# Cutoff gain from distributed protection capacitance

## Statement

Model a protection network as $n$ identical lossless T-sections, each a constant shunt diode capacitance $C/n$ between two series inductances $L/2$. Source and load have resistance $R$, and small signals vary as $e^{j\omega t}$. The low-frequency impedance and the cutoff, defined as the pass-band edge of the periodic ladder, are

$$Z=\sqrt{nL/C},\qquad \omega_c=2\sqrt{n/(LC)}.$$

Matching, $Z=R$, requires

$$L=\frac{R^2C}{n},\qquad \omega_c=\frac{2n}{RC}.$$

This cutoff is $n$ times the half-power angular frequency of the undivided capacitance. At cutoff the matched ladder transmits the fraction $1/(1+n^2)$ of the available power.

Two readings determine the ladder, matched or not: the lowest frequency $f_q$ at which transmission lags by $\pi/2$, and the input reflection coefficient $\rho$ there, which is real. With $\varphi=\pi/(4n)$,

$$\omega_c=\frac{2\pi f_q}{\sin\varphi},\quad Z=\frac{R}{\cos\varphi}\sqrt{\frac{1+\rho}{1-\rho}},\quad C=\frac{2n}{Z\omega_c},\quad L=\frac{2Z}{\omega_c}.\tag{1}$$

## Inverse problem

A 75 Ω cable interface has 3 diode sections. Readings made up for this exercise, with independent standard uncertainties, are $f_q$ = (2.91 ± 0.02) GHz and $\rho$ = −0.093 ± 0.010. Find the model's parameters and the cutoff after matching.

Equation (1) gives:

| Quantity | Inferred value |
|---|---|
| Cutoff $\omega_c/2\pi$ | (11.24 ± 0.08) GHz |
| Impedance $Z$ | (70.7 ± 0.7) Ω |
| Total capacitance $C$ | (1.201 ± 0.015) pF |
| Inductance per section $L$ | (2.002 ± 0.024) nH |

The impedance lies 6.0 standard uncertainties below $R$. Matching at fixed $C$ requires raising $L$ to (2.25 ± 0.03) nH. The cutoff becomes (10.60 ± 0.13) GHz, against a half-power frequency of 3.53 GHz for the undivided capacitance.

## Proof

**Cutoff.** Put $x=\omega/\omega_c$, so that $\omega L=2xZ$ and $\omega C/n=2x/Z$. Multiplying the series, shunt and series chain matrices, which give input voltage and current from those at the output, yields

$$M=\begin{pmatrix}1-2x^2&2jxZ(1-x^2)\\2jx/Z&1-2x^2\end{pmatrix},\qquad\det M=1.$$

For $x>1$ the eigenvalues are real and waves decay from section to section. For $x<1$ they are $e^{\pm j\theta}$ with $x=\sin(\theta/2)$, and waves propagate. In this band, with $Z_B=Z\sqrt{1-x^2}$, the angle-addition formulas give

$$M^n=\begin{pmatrix}\cos n\theta&jZ_B\sin n\theta\\j\sin n\theta/Z_B&\cos n\theta\end{pmatrix},$$

the matrix of a line whose impedance tends to $Z$ at low frequency.

**Gain.** A network with chain matrix $N$ has transmission, defined as load voltage over half the source voltage,

$$t=\frac{2}{N_{11}+N_{12}/R+RN_{21}+N_{22}}.$$

The undivided capacitance gives $1/t=1+j\omega RC/2$, hence half power at $\omega=2/(RC)$. The ladder gives

$$\frac1t=\cos n\theta+\frac j2\left(\frac{Z_B}{R}+\frac{R}{Z_B}\right)\sin n\theta.$$

For $Z=R$ and $\theta\to\pi$ this tends to $(-1)^n(1-jn)$, so $|t|^2=1/(1+n^2)$.

The two expressions for $1/t$ give the transmitted power $|t|^2$, plotted against frequency for $R$ = 75 Ω and $C$ = 1.201 pF, either undivided or split into $n$ = 3 sections. The undivided capacitance is down to half power at 3.53 GHz, whereas the matched ladder transmits most of the power until close to its cutoff of 10.60 GHz, where the fraction is $1/(1+n^2)$ = 0.10. The ladder inferred from the readings, with $Z$ = 70.7 Ω, has a slightly higher cutoff but a deeper dip in the pass band.

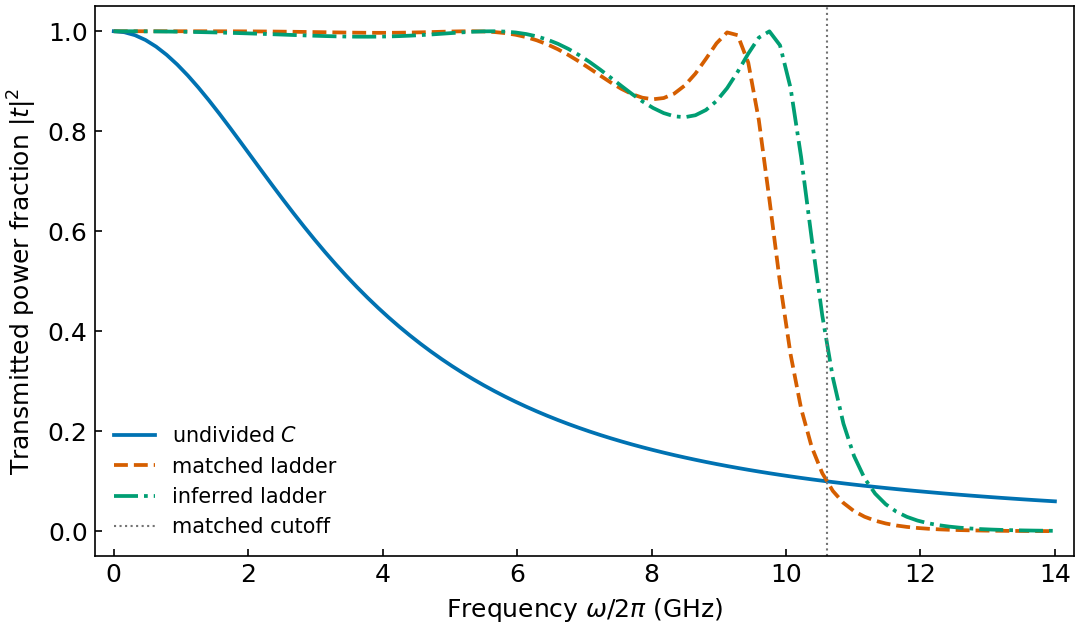

**Inversion.** The lag first reaches $\pi/2$ at $n\theta=\pi/2$, where $x=\sin\varphi$ and $Z_B=Z\cos\varphi$. The diagonal of $M^n$ vanishes, so the input impedance is $Z_B^2/R$ and

$$\rho=\frac{Z_B^2-R^2}{Z_B^2+R^2}.$$

Solving for $\omega_c$ and $Z$, then for $C$ and $L$, gives (1).

## Propagation of errors

Take $R$ and $n$ as free of error. Logarithmic differentiation of (1) gives, to first order,

$$\frac{\delta\omega_c}{\omega_c}=\frac{\delta f_q}{f_q},\qquad\frac{\delta Z}{Z}=\frac{\delta\rho}{1-\rho^2},$$

$$\frac{\delta C}{C}=-\frac{\delta\omega_c}{\omega_c}-\frac{\delta Z}{Z},\qquad\frac{\delta L}{L}=-\frac{\delta\omega_c}{\omega_c}+\frac{\delta Z}{Z}.$$

The standard uncertainties $\sigma_f$ and $\sigma_\rho$ of the readings therefore produce relative uncertainties $a=\sigma_f/f_q$ = 0.69 % in $\omega_c$ and $b=\sigma_\rho/(1-\rho^2)$ = 1.0 % in $Z$. Independent variances add, so $C$ and $L$ each carry $\sqrt{a^2+b^2}$ = 1.2 %, with correlation coefficient $(a^2-b^2)/(a^2+b^2)$ = −0.37. The matched inductance and cutoff, proportional to $C$ and $1/C$, inherit the relative uncertainty of $C$.